Temperature ladder of a stacked nanosheet transistor

Model and conventions

A gate-all-around transistor holds N flat silicon nanowires, here called sheets, one above the other. Count them from the bottom, j = 1, 2, …, N, and let j = 0 denote the silicon base. Write θ_j for the temperature rise of sheet j above the base, so θ_0 = 0. The model rests on these premises.

(a) The gated part of each sheet has a single temperature and releases the same steady power p.

(b) A thermal resistance r joins each pair of neighbouring sheets. The same r joins sheet 1 to the base.

(c) A thermal resistance R_s joins each sheet to its source and drain together. R_s is the parallel combination of the two paths, and source and drain are at base temperature.

(d) No heat leaves through the top of sheet N or sideways through the gate.

(e) r and R_s are positive, finite and independent of temperature, and p is fixed.

The result to be derived is

θ_j = p R_s {1 − cosh[m(N + 1/2 − j)] / cosh[m(N + 1/2)]},   cosh m = 1 + r/(2R_s),   m > 0.   (1)

The heat balance of sheet j, for 1 ≤ j ≤ N − 1, equates the outflow to the power released:

(θ_j − θ_{j−1})/r + (θ_j − θ_{j+1})/r + θ_j/R_s = p.   (2)

Sheet N has no upper neighbour, so its balance lacks the second term. Equation (2) also covers j = N if a fictitious sheet N + 1 is added with

θ_{N+1} = θ_N,   (3)

because the second term then vanishes. The problem is therefore (2) for j = 1, …, N with θ_0 = 0 and (3).

First derivation: the difference equation

Multiply (2) by r and use r/R_s = 2 cosh m − 2. This gives

2 cosh m θ_j − θ_{j−1} − θ_{j+1} = p r.   (4)

A constant θ_j = c solves (4) if (2 cosh m − 2)c = p r, hence c = p R_s. This is the rise at which a sheet sends its whole power to source and drain.

Subtract the constant by writing θ_j = p R_s + u_j. The remainder obeys

u_{j+1} + u_{j−1} = 2 cosh m u_j.

The trial form u_j = x^j requires x + 1/x = 2 cosh m, so x = e^m or x = e^{−m}. Since m > 0, the two solutions are independent and span all solutions of this second-order equation. Combine them into functions centred halfway between the top sheet and the fictitious one:

u_j = A cosh[m(N + 1/2 − j)] + B sinh[m(N + 1/2 − j)].

At j = N the argument is m/2, and at j = N + 1 it is −m/2. The cosh term has equal values at the two places and satisfies (3) for every A. The sinh term changes sign, so (3) demands B sinh(m/2) = −B sinh(m/2). Since sinh(m/2) > 0, B = 0.

At the base, θ_0 = 0 requires

p R_s + A cosh[m(N + 1/2)] = 0,

so A = −p R_s / cosh[m(N + 1/2)]. Inserting A and B gives (1).

Second derivation: thermal modes and partial fractions

Step 1: the matrix. Collect the rises in a column θ and let 1 be the column of N ones. The balances read

(K/r + I/R_s) θ = p 1.   (5)

Here I is the unit matrix. The matrix K has −1 next to the diagonal and 2 on the diagonal, except that its last diagonal entry is 1. For N = 1, K is the number 1.

Step 2: the modes. Try a column with entries v_j = sin(kj). The identity

2 sin(kj) − sin[k(j − 1)] − sin[k(j + 1)] = (2 − 2 cos k) sin(kj)

makes it an eigenvector of K if the first and last rows also fit. The first row fits because v_0 = 0. The last row fits if v_{N+1} = v_N, which means

2 cos[k(N + 1/2)] sin(k/2) = 0.

The solutions with 0 < k < π are

k_n = (2n − 1)π/(2N + 1),   n = 1, …, N.   (6)

The N eigenvalues 2 − 2 cos k_n are distinct. K is symmetric, so its N eigenvectors are orthogonal and form a complete basis.

Step 3: two sums. The squared length of mode n follows from sin²(kj) = [1 − cos(2kj)]/2. With

2 sin k cos(2kj) = sin[k(2j + 1)] − sin[k(2j − 1)],

the sum over j telescopes. Since sin[k_n(2N + 1)] = 0, the sum of cos(2k_n j) is −1/2, and

Σ_j sin²(k_n j) = N/2 + 1/4 = (2N + 1)/4.   (7)

The overlap with uniform heating follows in the same way from

2 sin(k/2) sin(kj) = cos[k(j − 1/2)] − cos[k(j + 1/2)].

Since cos[k_n(N + 1/2)] = 0,

Σ_j sin(k_n j) = (1/2) cot(k_n/2).   (8)

Step 4: the mode sum. In mode n the matrix of (5) has the eigenvalue

(2 − 2 cos k_n)/r + 1/R_s = (2/r)(cosh m − cos k_n).

Dividing the overlap (8) by the squared length (7) gives the coefficient of mode n in the column 1. Dividing next by the eigenvalue and multiplying by p gives

θ_j = [p r/(2N + 1)] Σ_n cot(k_n/2) sin(k_n j) / (cosh m − cos k_n).   (9)

This solves the problem as a finite sum. The remaining steps bring it to closed form.

Step 5: a rational function. Put z = cosh m and define, for ℓ = 0, 1, 2, …,

V_ℓ(z) = cosh[(ℓ + 1/2)m] / cosh(m/2).

Then V_0 = 1 and V_1 = 2z − 1. The addition theorem gives V_{ℓ+1} = 2z V_ℓ − V_{ℓ−1}, so V_ℓ is a polynomial of degree ℓ. Define

F_j(z) = V_{N−j}(z)/V_N(z) = cosh[m(N + 1/2 − j)] / cosh[m(N + 1/2)].

For 1 ≤ j ≤ N the numerator has lower degree than the denominator.

Replacing m by ik gives V_ℓ(cos k) = cos[(ℓ + 1/2)k]/cos(k/2). Hence V_N vanishes at the N distinct points z_n = cos k_n, which are all its zeros, and

F_j(z) = Σ_n A_n/(z − cos k_n),   A_n = V_{N−j}(z_n)/V_N′(z_n).

Let s_n = sin[k_n(N + 1/2)], which is +1 or −1. Because cos[k_n(N + 1/2)] = 0, the numerator is

V_{N−j}(z_n) = s_n sin(k_n j)/cos(k_n/2).

Differentiating with dz = −sin k dk gives

V_N′(z_n) = (N + 1/2) s_n / [cos(k_n/2) sin k_n].

Their ratio is A_n = 2 sin k_n sin(k_n j)/(2N + 1), so

F_j(z) = [2/(2N + 1)] Σ_n sin k_n sin(k_n j)/(z − cos k_n).   (10)

Step 6: closing the sum. At m = 0 every V_ℓ equals 1, so F_j(1) = 1. Subtract (10) at z from (10) at 1, and use

1/(1 − cos k) − 1/(z − cos k) = (z − 1)/[(1 − cos k)(z − cos k)]

together with sin k/(1 − cos k) = cot(k/2). The result is

1 − F_j(z) = [2(z − 1)/(2N + 1)] Σ_n cot(k_n/2) sin(k_n j)/(z − cos k_n).

Since 2(z − 1) = r/R_s, multiplying by p R_s turns the right side into (9). Thus θ_j = p R_s(1 − F_j), which is (1).

Consequences and limits

The heat flowing down from sheet j to sheet j − 1 is J_j = (θ_j − θ_{j−1})/r. With r/R_s = 4 sinh²(m/2), equation (1) gives

J_j = p sinh[m(N + 1 − j)] / {2 sinh(m/2) cosh[m(N + 1/2)]}.   (11)

Every J_j is positive, so each sheet is hotter than the one below it. J_j grows toward the base, so the temperature steps are largest at the bottom of the ladder.

For N = 1, the identity cosh(3m/2)/cosh(m/2) = 2 cosh m − 1 = 1 + r/R_s reduces (1) to θ_1 = p r R_s/(r + R_s). This is p times the parallel combination of r and R_s.

If R_s tends to infinity at fixed r, then m² R_s tends to r. Expanding the two cosh functions to second order in m gives

θ_j → p r j(2N + 1 − j)/2.   (12)

The top sheet then rises by p r N(N + 1)/2. All heat goes through the base, and the lower links carry the power of all sheets above them.

If N tends to infinity at fixed j, equation (1) becomes θ_j → p R_s(1 − e^{−mj}). The distance from the ceiling p R_s shrinks by the factor e^{−m} per sheet.

Worked example: four silicon sheets with a hafnium oxide gate stack

Take a model stack with N = 4. Each sheet has width w = 30 nm, thickness t = 5 nm and gated length L_g = 40 nm. At each end, an ungated silicon extension of length L_e = 15 nm leads to source or drain. The extensions lose no heat through their sides. Each sheet releases p = 7 × 10⁻⁶ W. The assumed thermal conductivity of the silicon in the extensions is k_s = 10 W/(m K). Two equal extensions in parallel give

R_s = L_e/(2 k_s w t) = 5.00 × 10⁶ K/W.

Between neighbouring sheets, heat crosses a hafnium oxide layer, the gate metal and a second oxide layer. Each oxide layer has thickness d_ox = 2 nm and an assumed conductivity k_ox = 1 W/(m K). The metal has thickness d_m = 6 nm and an assumed conductivity k_m = 10 W/(m K). Each of the four interfaces has an assumed conductance per area h_i = 10⁹ W/(m² K). The path from sheet 1 to the base is taken to be the same. For one-dimensional flow through the area w L_g, the resistance times area is

ρ = 2d_ox/k_ox + d_m/k_m + 4/h_i = 8.60 × 10⁻⁹ m² K/W,

and r = ρ/(w L_g) = 7.17 × 10⁶ K/W.

The ratio that fixes m is

r/R_s = 2 k_s t ρ/(L_g L_e) = 1.43.

The width cancels, so m does not depend on it. The values give m = 1.135 and a ceiling p R_s = 35 K. Equation (1) yields the ladder below. The last column, θ_j/(p R_s), is the part of p that a sheet sends to its own source and drain.

Sheet j | θ_j in K | θ_j/(p R_s)
1 | 23.7 | 0.679
2 | 31.4 | 0.896
3 | 33.8 | 0.966
4 | 34.5 | 0.986

The base receives J_1 = θ_1/r, which is 11.8 % of the total power 4p. Source and drain receive the rest. A fifth identical sheet would put the new top sheet 0.335 K above the present one. Without the source and drain paths, (12) would give a top rise of 502 K for the same four sheets. These numbers belong to the model with its assumed conductivities and interface conductance.

The top rise from (1) is compared with the ceiling p R_s and the limit (12) as R_s/r varies, with N = 4, p and r held fixed and all rises divided by p r. The full result follows the ceiling at small R_s/r and levels off toward (12) at large R_s/r, staying below both. The vertical line marks the present stack at R_s/r = 0.698, where the top sheet is still close to the ceiling.

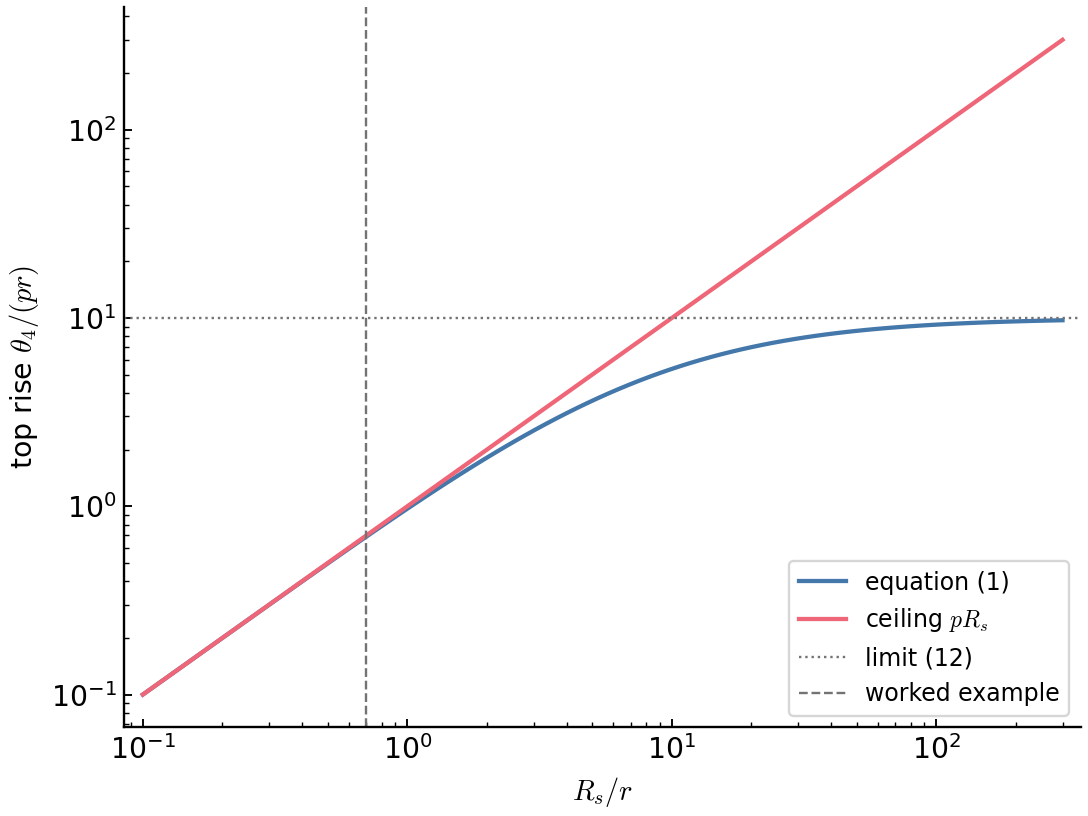

What each route assumes

Both routes use premises (a) to (e). Constant resistances make the balances linear, and steady operation removes heat storage from them. One temperature per sheet turns the stack into N equations.

The first route also uses the sameness of the equations from sheet to sheet. Equal r and equal R_s give (4) constant coefficients, which admit the powers x^j. Equal p allows the constant particular solution p R_s, and a finite R_s is needed for that constant to exist. The route needs no orthogonality and no sum over modes. If the powers differ, the homogeneous solutions stay the same, but a new particular solution is required.

The second route uses the symmetry of K, which holds because a link has the same resistance for both of its ends. It uses equal R_s so that the source and drain term is a multiple of the unit matrix and leaves the modes of K unchanged. Equal r gives the modes their sine form. Equal p enters at (8). For unequal powers p_i the same steps give

θ_j = [2r/(2N + 1)] Σ_n sin(k_n j) [Σ_i p_i sin(k_n i)] / (cosh m − cos k_n).   (13)

The mode sum also remains valid when R_s is infinite, with cosh m = 1, since every cos k_n is below 1. The closed form (1) then has to be read as the limit (12).

Problems

1. Only the top sheet releases power p; the others are unheated. Find its temperature rise.

Solution. Below the top, the homogeneous equation and θ_0 = 0 give θ_j = B sinh(mj). The balance of sheet N, multiplied by r, is

(2 cosh m − 1)θ_N − θ_{N−1} = p r.

Its left side equals B{sinh[m(N + 1)] − sinh(mN)} = 2B sinh(m/2) cosh[m(N + 1/2)]. Therefore

θ_N = p r sinh(mN) / {2 sinh(m/2) cosh[m(N + 1/2)]}.

Comparison with (11) at j = 1 shows that this equals the rise of sheet 1 when all sheets are heated. In the worked example it is 23.7 K.

2. In the worked example, replace k_s by the compiled bulk conductivity of silicon, 130 W/(m K) (Ioffe Institute), and keep r. Find the new ceiling and the rise of the top sheet.

Solution. R_s is inversely proportional to k_s, so the ceiling p R_s falls to 2.69 K. The ratio r/R_s rises to 18.6, which gives m = 3.02. Equation (1) with j = N = 4 gives a top rise of 2.69 K, compared with 34.5 K before. The change of k_s lowers the ceiling and brings the top sheet relatively closer to it.